Appendix. Supermatrix form of the Fock matrix: beryllium in a double-zeta s basis

Problem

A beryllium atom is described by the nonrelativistic Hamiltonian of four electrons and a fixed point nucleus of charge number Z = 4. The wave function is a single Slater determinant of real orbitals. The unit of length is the bohr, a₀, and the unit of energy is the hartree, E_h = 27.2114 eV. The orbitals are expanded in four normalized Slater functions,

χ_m = N_m r^(ν_m − 1) exp(−ζ_m r)/√(4π),  N_m² = (2ζ_m)^(2ν_m + 1)/(2ν_m)!.  (1)

Two are of 1s type (ν₁ = ν₂ = 1), with assumed exponents ζ₁ = 5.6 a₀⁻¹ and ζ₂ = 3.4 a₀⁻¹. Two are of 2s type (ν₃ = ν₄ = 2), with assumed exponents ζ₃ = 1.0 a₀⁻¹ and ζ₄ = 0.6 a₀⁻¹. All numerical results belong to this model basis. The overlap matrix is S, the matrix of kinetic energy plus nuclear attraction is h, and the repulsion integrals are

(mn|ls) = E_h a₀ ∬ χ_m(1) χ_n(1) r₁₂⁻¹ χ_l(2) χ_s(2) d³r₁ d³r₂.  (2)

(a) Write the two-electron part G of the closed-shell Fock matrix as the product of a density-independent supermatrix P and a density vector. Find the symmetry of P and the extension to open shells.

(b) Evaluate S, h and P in the given basis.

(c) Starting from two doubly occupied orbitals that span χ₂ and χ₃, build G, iterate to self-consistency, and find the orbital energies and the total energy of the 1s²2s² configuration.

(d) Remove one 2s electron without changing the orbitals. Find the two spin Fock matrices of Be⁺ and the ionization energy.

Solution

(a) The supermatrices

Let the columns of C^σ hold the coefficients of the occupied orthonormal orbitals of spin σ = ↑, ↓. The spin-resolved density matrices D^σ = C^σ(C^σ)ᵀ are real, symmetric and dimensionless. The total density and the spin density are D = D↑ + D↓ and Q = D↑ − D↓. A closed shell has D = 2CCᵀ and Q = 0.

The Slater–Condon rules give the energy

E = Σ_mn h_mn D_mn + ½ Σ_mnls [(mn|ls) D_mn D_ls − (ml|ns) Σ_σ D^σ_mn D^σ_ls].  (3)

Making E stationary with the orbitals kept orthonormal gives F^σ C^σ = S C^σ ε^σ, where ε^σ is the diagonal matrix of orbital energies and

F^σ_mn = h_mn + Σ_ls [(mn|ls) D_ls − (ml|ns) D^σ_ls].  (4)

For real functions, Eq. (2) is unchanged by m ↔ n, by l ↔ s and by interchange of the two pairs. These operations generate the eightfold symmetry of the integrals. The exchange coefficient (ml|ns) in Eq. (4) turns into (ms|nl) under l ↔ s. Since D^σ_ls = D^σ_sl, renaming the summation indices shows that both coefficients give the same sum. Each can therefore be replaced by their mean,

K(mn,ls) = ½[(ml|ns) + (ms|nl)].  (5)

Now insert D↑ = (D + Q)/2 and D↓ = (D − Q)/2 in Eq. (4). The coefficient of D_ls becomes the Raffenetti–Roothaan supermatrix

P(mn,ls) = (mn|ls) − ½K(mn,ls) = (mn|ls) − ¼[(ml|ns) + (ms|nl)],  (6)

and the coefficient of Q_ls is −½K(mn,ls) for spin ↑ and +½K(mn,ls) for spin ↓.

Either of the operations m ↔ n and l ↔ s interchanges the two terms of Eq. (5). Interchange of the pairs turns them into (lm|sn) and (ln|sm), which equal (ml|ns) and (ms|nl). Thus K, and with it P, has the full eightfold symmetry. The terms ls and sl of each sum are then equal and can be combined. For a closed shell, F = h + G with

G_mn = Σ_(l≥s) (2 − δ_ls) P(mn,ls) D_ls.  (7)

Treat each pair with m ≥ n as one index, in the order 11, 21, 22, 31, 32, 33, 41, 42, 43, 44. Densities are packed into columns with weights, d_ls = (2 − δ_ls)D_ls and q_ls = (2 − δ_ls)Q_ls. The matrices h, G and F are packed without weights and keep their letters, so that hᵀd = Σ_mn h_mn D_mn. Then P and K are symmetric matrices, Eq. (7) reads G = Pd, and the open-shell Fock matrices are

F↑ = h + Pd − ½Kq,  F↓ = h + Pd + ½Kq.  (8)

In the exchange term of Eq. (3), the cross terms of D and Q cancel between the two spins and leave −¼(dᵀKd + qᵀKq). The first part joins the Coulomb term, so that

E = hᵀd + ½dᵀPd − ¼qᵀKq.  (9)

Equations (7) to (9) hold for any single determinant whose orbitals have definite spin and real coefficients in a real basis.

Four basis functions give 10 pairs, so that 55 stored elements of P represent all 4⁴ index combinations. With I and J as pair indices, a stored off-diagonal element adds P_IJ d_J to G_I and P_IJ d_I to G_J, while a diagonal element contributes once. One closed-shell Fock matrix thus takes 2 × 45 + 10 = 100 multiplications. Because P contains no density, it is formed once for all iterations.

The supermatrix K can be recovered from P. Put x = (mn|ls), y = (ml|ns) and z = (ms|nl). The three pairings of the four indices give the elements x − (y + z)/4, y − (x + z)/4 and z − (x + y)/4. The first plus twice the other two equals 5(y + z)/4, and hence

K(mn,ls) = (2/5)[P(mn,ls) + 2P(ml,ns) + 2P(ms,nl)].  (10)

(b) The integrals

For a pair mn let k = ν_m + ν_n and α = ζ_m + ζ_n. The product χ_mχ_n is spherical, with the radial distribution 4πr²χ_mχ_n = S_mn ρ(r), where

ρ(r) = α^(k+1) r^k exp(−αr)/k!,  S_mn = N_m N_n k!/α^(k+1).  (11)

The function ρ integrates to one and has the moments ⟨r⁻¹⟩ = α/k and ⟨r⁻²⟩ = α²/[k(k − 1)]. With u_m = √(4π) rχ_m, integration by parts gives the kinetic integral as ½E_h a₀² ∫ u_m′u_n′ dr. Since u_m′ = (ν_m/r − ζ_m)u_m, the two moments yield

h_mn = S_mn E_h {½a₀² [ν_mν_n α²/(k(k − 1)) − (ν_mζ_n + ν_nζ_m)α/k + ζ_mζ_n] − Z a₀ α/k}.  (12)

Table 1. Pair parameters and one-electron integrals.

mn   k   α (a₀⁻¹)   S_mn   h_mn (E_h)
11   2   11.2   1.00000   -6.72000
21   2   9.0   0.91172   -7.73141
22   2   6.8   1.00000   -7.82000
31   3   6.6   0.09677   -1.17677
32   3   4.4   0.23177   -1.54359
33   4   2.0   1.00000   -1.83333
41   3   6.2   0.03465   -0.42878
42   3   4.0   0.09463   -0.62263
43   4   1.6   0.85100   -1.28784
44   4   1.2   1.00000   -1.14000

Let the second pair ls have the parameters k′ and β. For spherical distributions the shell theorem replaces 1/r₁₂ by the reciprocal of the larger radius. The part of the second normalized distribution inside r contributes r⁻¹[1 − exp(−βr) Σ_j (βr)^j/j!] to the potential, and the part outside contributes r⁻¹ exp(−βr) Σ_j (j/k′)(βr)^j/j!, with j running from 0 to k′. The terms j = k′ cancel in the total,

v(r) = r⁻¹[1 − exp(−βr) Σ_(j=0…k′−1) (1 − j/k′)(βr)^j/j!].  (13)

Integrating ρ(r)v(r) term by term, with τ = β/(α + β), gives

(mn|ls) = S_mn S_ls E_h (a₀α/k) {1 − (1 − τ)^k Σ_(j=0…k′−1) (1 − j/k′) τ^j (k + j − 1)!/[j!(k − 1)!]}.  (14)

For example, (33|33) = 0.36328 E_h, (33|22) = 0.49660 E_h and (32|32) = 0.05417 E_h. Equation (6) combines these into

P(33,33) = ½(33|33) = 0.18164 E_h,
P(33,22) = (33|22) − ½(32|32) = 0.46952 E_h,
P(32,32) = ¾(32|32) − ¼(33|22) = -0.08353 E_h.

Table 2. Lower triangle of P in E_h. The columns follow the same pair order as the rows.

11:  1.75000
21:  1.41837  1.10018
22:  1.44391  1.09931  1.06250
31:  0.09590  0.04399  0.02415  -0.11420
32:  0.24074  0.17390  0.15027  -0.09358  -0.08353
33:  0.49221  0.44117  0.46952  0.02384  0.05551  0.18164
41:  0.03262  0.01236  0.00365  -0.08136  -0.07066  0.00068  -0.07370
42:  0.09286  0.06671  0.05685  -0.06959  -0.06902  0.00632  -0.06565  -0.06874
43:  0.33771  0.30501  0.32870  0.02026  0.04654  0.13655  0.00153  0.00622  0.09182
44:  0.29907  0.27158  0.29549  0.02310  0.05316  0.15888  0.00518  0.01399  0.10491  0.10898

The element P(41,41) = ¾(41|41) − ¼(44|11) is negative, so P is not positive semidefinite. Its magnitude is 43 times the integral (41|41) = 0.00171 E_h, which carries the factor S₄₁² that (44|11) lacks. The Schwarz bound |(mn|ls)| ≤ √[(mn|mn)(ls|ls)] is therefore no bound on P(mn,ls). A screening bound for P follows by applying the inequality to all three integrals in Eq. (6) and adding the results with the weights 1, ¼ and ¼.

(c) The closed-shell atom

For two doubly occupied orthonormal orbitals spanning χ₂ and χ₃, the nonzero block of D is twice the inverse of the corresponding 2 × 2 block of S. The starting vector thus has three nonzero entries,

d₂₂ = d₃₃ = 2/(1 − S₃₂²) = 2.11353,  d₃₂ = −4S₃₂/(1 − S₃₂²) = -0.97971,

where d₃₂ includes the weight 2. The first G is a combination of three columns of P. Its element 32 is

G₃₂ = P(32,22)d₂₂ + P(32,32)d₃₂ + P(32,33)d₃₃
= [(0.15027)(2.11353) + (-0.08353)(-0.97971) + (0.05551)(2.11353)] E_h = 0.5168 E_h,

so that F₃₂ = h₃₂ + G₃₂ = -1.0268 E_h.

Each cycle unpacks F into a 4 × 4 matrix, solves FC = SCε, forms D = 2CCᵀ from the two lowest solutions and evaluates Pd again. Equation (9) with q = 0 gives the following energies.

Cycle   E (E_h)
0   -14.480392
1   -14.571940
2   -14.572159
3   -14.572169
12   -14.572170

Self-consistency requires FDS − SDF = 0. After cycle 12 the Frobenius norm of this matrix is 7.0 × 10⁻⁹ E_h. The occupied orbitals φ₁ (1s) and φ₂ (2s) have the coefficient columns and energies

c₁ = (0.1392, 0.8711, 0.0025, -0.0015)ᵀ,  ε₁ = -4.7313 E_h,
c₂ = (0.0056, -0.2204, 0.9614, 0.0757)ᵀ,  ε₂ = -0.3092 E_h.

Table 3. Final density vector and G = Pd of the atom, followed by the vectors for part (d).

mn   d   Pd (E_h)   q   Pq (E_h)   Kq (E_h)
11   0.0388   3.8854   0   0.4685   0.0501
21   0.4800   3.1160   -0.0024   0.4291   0.0303
22   1.6148   3.1368   0.0486   0.4672   0.0231
31   0.0227   0.1949   0.0107   0.0669   -0.0433
32   -0.8389   0.5251   -0.4238   0.1019   0.0057
33   1.8488   1.3199   0.9244   0.1869   0.3302
41   0.0008   0.0770   0.0008   0.0322   -0.0322
42   -0.0720   0.2023   -0.0334   0.0402   0.0043
43   0.2910   0.9316   0.1455   0.1357   0.2620
44   0.0115   0.8995   0.0057   0.1537   0.2127

The scalar products are hᵀd = -19.06337 E_h and ½dᵀPd = 4.49120 E_h, and the total energy is

E = -14.57217 E_h.

As a check, transforming Eq. (14) to the orbitals gives the two-electron energy without a supermatrix:

(φ₁φ₁|φ₁φ₁) + (φ₂φ₂|φ₂φ₂) + 4(φ₁φ₁|φ₂φ₂) − 2(φ₁φ₂|φ₁φ₂)
= (2.27676 + 0.34261 + 4 × 0.48087 − 2 × 0.02583) E_h = 4.4912 E_h,

in agreement with ½dᵀPd.

The iteration draws the 1s orbital toward the nucleus and slightly extends the tail of the 2s orbital, which keeps its single node. The figure shows the radial functions √(4πa₀) rφ for Z = 4 on a logarithmic scale of r, comparing the self-consistent φ₁ and φ₂ with the orthonormal starting pair χ₂ and (χ₃ − S₃₂χ₂)/√(1 − S₃₂²). These small changes of shape, made at fixed exponents, lower the total energy by 0.092 E_h.

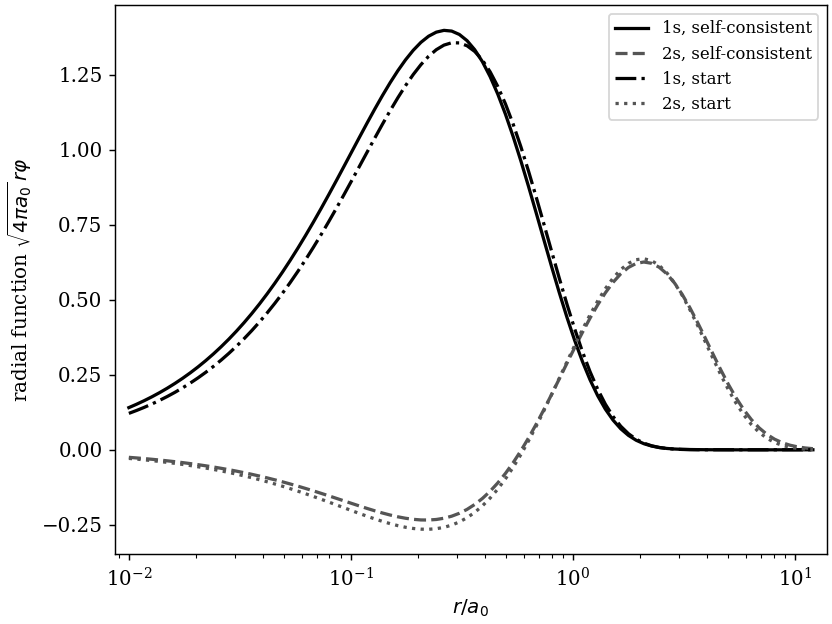

(d) The cation with frozen orbitals

Removing the spin-↓ electron from φ₂ leaves the spin density Q = c₂c₂ᵀ and the total density vector d − q. With F the Fock matrix of the neutral atom, Eq. (8) becomes

F↑ = F − Pq − ½Kq,  F↓ = F − Pq + ½Kq.

Tables 1 and 3 supply every element. For the pair 33, the value F₃₃ = -0.5134 E_h of the atom splits into F↑₃₃ = -0.8655 E_h and F↓₃₃ = -0.5353 E_h.

Let U = (φ₂φ₂|φ₂φ₂). When all four indices are contracted with c₂, each of the three integrals in Eq. (6) gives U. Hence qᵀKq = U = 0.34261 E_h and qᵀPq = U/2. Self-consistency also gives Fᵀq = ε₂. The expectation values of the two spin Fock matrices in φ₂ are therefore ε₂ − U = -0.6518 E_h for the occupied spin ↑ and ε₂ for the vacated spin ↓.

Substituting d − q for d in Eq. (9) gives the energy E⁺ of the cation through

E⁺ − E = −(h + Pd)ᵀq + ½qᵀPq − ¼qᵀKq = −ε₂ + U/4 − U/4 = −ε₂.

The K term cancels the contribution U/4 = 0.0857 E_h of P, and the result is Koopmans' theorem. Direct evaluation of Eq. (9) gives E⁺ = -14.26294 E_h, so that the frozen-orbital ionization energy in this basis is E⁺ − E = 0.3092 E_h = 8.41 eV.